WAITING TIME BETWEEN ABRASIVE PASSES OVER ONE SURFACE SITE
Margin comments

The line annotated: "For active grains placed at random with areal density n, track width w and sliding speed V, the mean interval between passes over a site is τ = 1/(n w V), and the expected untouched area fraction after time t is exp(−n w V t)."

[1] At "grains placed at random": the premises.

(a) A fixed-abrasive web of area A carries N exposed ceria grains. Each grain has a position drawn uniformly over A, independently of the others. The exposed density is nₑ = N/A, and the limit N → ∞, A → ∞ is taken at fixed nₑ.

(b) Each exposed grain is active, meaning that it marks the wafer, with probability f, independently of its position and of the other grains. The active density is n = f nₑ. Grains stay fixed in the web, and an active grain stays active.

(c) The contact of an active grain is modelled as a line segment of length w, centred on the grain and perpendicular to the relative velocity. It therefore leaves a track of width w.

(d) The wafer slides over the web in a straight line at constant relative speed V, without rotating, and remains over the web throughout.

A site is a point of the wafer surface. A pass is the instant at which an active segment crosses that point. "Untouched after t" means that no pass has occurred in the interval from 0 to t.

[2] At "n w V": where the product comes from.

Work in the frame of the web, where the grains are at rest and the site moves. Put x along the motion and y across it, with the site at x = Vs, y = 0 at time s. A grain centred at (X, Y) is level with the site when Vs = X. Its segment then reaches the site if |Y| ≤ w/2.

So the passes between 0 and t correspond one to one to the active grains in the rectangle

  0 < X ≤ Vt, −w/2 ≤ Y ≤ w/2.

Its area is S = w V t. The full width w enters, because a grain may lie up to w/2 to either side of the path. The mean number of active grains in the rectangle is

  μ = n S = n w V t = λt, with λ = n w V.

The units agree: n is an inverse area, w a length and V a length per time, so λ is an inverse time.

[3] At "exp": why an exponential appears.

A named grain is both active and inside the rectangle with probability fS/A. The N grains are independent, so the probability that none of them qualifies is

  (1 − fS/A)ᴺ = (1 − μ/N)ᴺ,

because fS/A = f nₑ S/N = μ/N. As N → ∞ at fixed μ, N ln(1 − μ/N) → −μ. Hence

  P(no pass up to t) = exp(−μ) = exp(−n w V t).

[4] At an unspoken step: separate stretches of web are independent.

The next comment needs the joint count in two disjoint regions with mean counts α and β. For finite N, the probability of j active grains in the first and k in the second is multinomial:

  N! / [j! k! (N − j − k)!] · (α/N)ʲ (β/N)ᵏ · [1 − (α + β)/N]ᴺ⁻ʲ⁻ᵏ.

At fixed j and k, N!/(N − j − k)! divided by Nʲ⁺ᵏ tends to 1, and the last factor tends to exp(−α − β). The limit is

  [αʲ exp(−α)/j!] · [βᵏ exp(−β)/k!].

It is a product of two Poisson probabilities, so the two counts are independent. The same calculation with one more factor per region covers any finite number of disjoint regions.

[5] At "interval between passes": the clock must start at a pass.

Comment [3] starts the clock at an arbitrary instant. An interval between passes starts at a pass, and that case needs its own argument.

Let the k-th pass fall in a short time slot from s to s + δ. This requires at most k − 1 passes before s and at least k passes by s + δ. Both conditions concern web that the site has met by time s + δ. The event "no pass during the following time u" concerns the next rectangle, of area w V u, which is disjoint from the earlier ones. By [4], the condition does not alter its probability, exp(−λu).

The chance of two or more passes in the slot is of order δ², while the chance of one is of order δ. As δ → 0, the slot therefore contains the k-th pass alone, and

  P(gap > u | k-th pass at s) = exp(−λu).

The right side contains neither k nor s, so every gap has this distribution. Its density is the negative derivative, λ exp(−λu). The mean gap is

  τ = ∫₀^∞ u λ exp(−λu) du = [−u exp(−λu)]₀^∞ + ∫₀^∞ exp(−λu) du = 0 + 1/λ.

Thus

  τ = 1/(n w V).

[6] At "mean interval", again: the gap found at a chosen instant is longer.

Choose an instant without regard to the passes, with the site already sliding over the web for a time long compared with τ. In the limit of an unbounded earlier path, the rectangle behind the site gives P(time since last pass > a) = exp(−λa). The rectangle ahead gives P(time to next pass > b) = exp(−λb). Each time has mean 1/λ, so the gap that contains the chosen instant has mean 2/λ.

This does not contradict [5]. There, each gap counts once. Here, a gap is selected with a probability proportional to its length:

  ∫₀^∞ u² λ exp(−λu) du / ∫₀^∞ u λ exp(−λu) du = (2/λ²)/(1/λ) = 2/λ.

Why is the gap found at a chosen instant longer on average? The plot compares the density of gap lengths when each gap counts once with the density weighted by length, both in units of τ = 1/λ, so that the curves hold for any n, w and V. The weighting suppresses gaps shorter than τ and favours longer ones, which moves the mean from τ to 2τ.

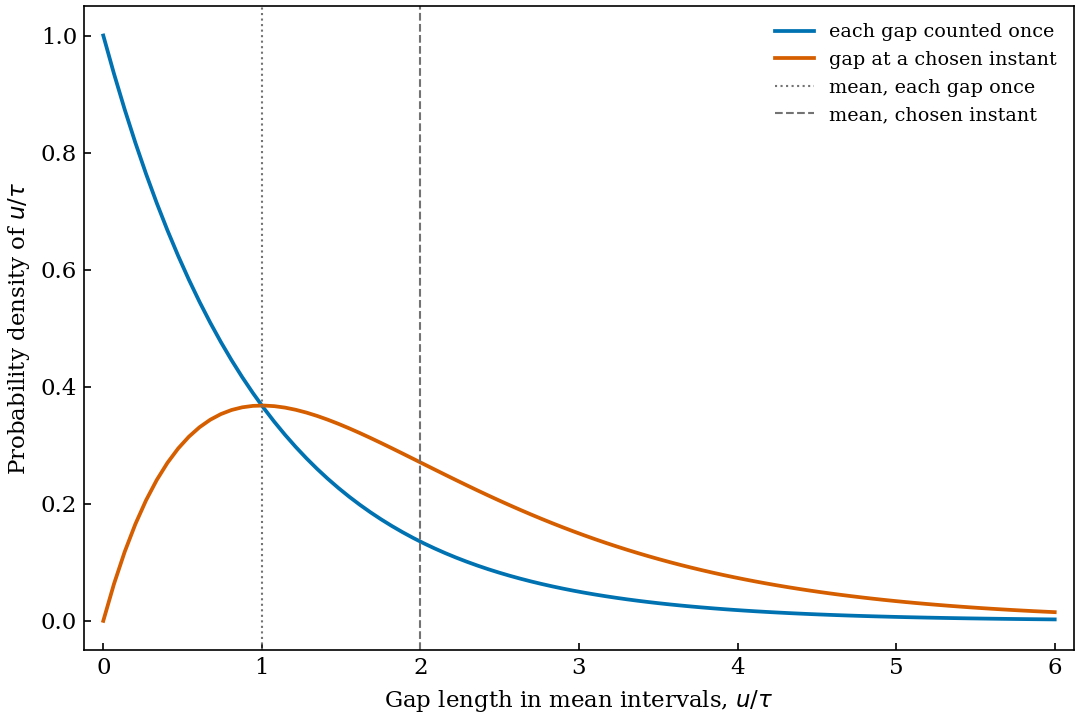

[7] At the step from the mean to the exponential: the mean does not suffice.

Replace the random web by a rectangular lattice of active grains, with spacing w across the motion and 1/(n w) along it. The area per grain is 1/n, so the density is unchanged. Shift the lattice by a random offset. Apart from offsets of probability zero, a strip of width w contains one column of grains, and the site is passed at the regular period 1/(n w V) = τ.

The first pass is now uniformly distributed between 0 and τ, so the untouched probability is 1 − t/τ for t ≤ τ and zero afterwards. At t = τ it is zero, whereas the random web gives 1/e. The two webs share n, w, V and the mean interval. The exponential thus rests on the independent placement in premise (a).

[8] At "area fraction": from one site to a patch.

Let a wafer patch have area B, and let q(r) be 1 if the site r is untouched and 0 otherwise. The untouched fraction is Q = (1/B) ∫ q(r) d²r. Expectation may be taken inside the integral, and each site has expectation p = exp(−λt). Therefore the expected value of Q is p, even though neighbouring sites can meet the same grains.

Those shared grains affect the scatter of Q. Two sites have rectangles of area S each, with an overlap O. Both sites are untouched if the union, of area 2S − O, is free of active grains. Their covariance is

  exp[−n(2S − O)] − exp(−2nS) = p² [exp(nO) − 1] ≤ p(1 − p),

where the bound follows from O ≤ S. The covariance vanishes unless the sites are separated by less than Vt along the motion and by less than w across it. For a given first site, these separations fill an area (2Vt)(2w) = 4wVt. Integrating the covariance over both sites and dividing by B² gives

  Var Q ≤ 4 w V t p(1 − p)/B.

At fixed t the scatter tends to zero as B grows, and the fraction on one wafer patch then approaches p in probability.

[9] At "after time t": the web must be fresh to the site.

The straight path in premise (d) ensures that the site never meets the same grain twice. Suppose instead that the site describes a circle of radius R > w/2 in the web frame, with each contact segment turning so that it stays perpendicular to the velocity. In one turn the site samples an annulus of area

  π[(R + w/2)² − (R − w/2)²] = 2πRw.

This equals w times the path length, so comment [3] still gives exp(−n w V t) up to t = 2πR/V. From then on the site meets the same grains again. A site missed in the first turn is missed in every later one, and the untouched probability stays at exp(−2πR n w). With grains fixed in a web, elapsed time counts towards coverage as long as it brings new web area under the site.

[10] At the formula as a whole: a numerical illustration.

Take a model fixed-abrasive web with a known density of exposed ceria grains, nₑ = 10⁶ per cm², sliding at V = 0.5 m/s. The active share f = 0.1 and the track width w = 50 nm are assumed parameters, so the results belong to this model.

Active density: n = f nₑ = 1.00 × 10⁵ per cm².

Pass rate at one site: λ = n w V = 25 per second.

Mean interval between passes: τ = 1/λ = 40 ms. During this time the site travels Vτ = 2 cm over the web.

After t = 0.1 s of straight sliding, the path is 5 cm and the mean number of passes is λt = 2.50. The expected untouched fraction is exp(−λt) = 0.0821.

For a patch of B = 1 cm², the bound in [8] limits the standard deviation of that fraction to at most 0.00274, which is smaller than the fraction itself.

To bring the expected untouched fraction down to 0.01, solve exp(−λt) = 0.01 for t. This gives t = τ ln(1/0.01) = 184 ms, and the straight path over fresh web must then be 9.21 cm long.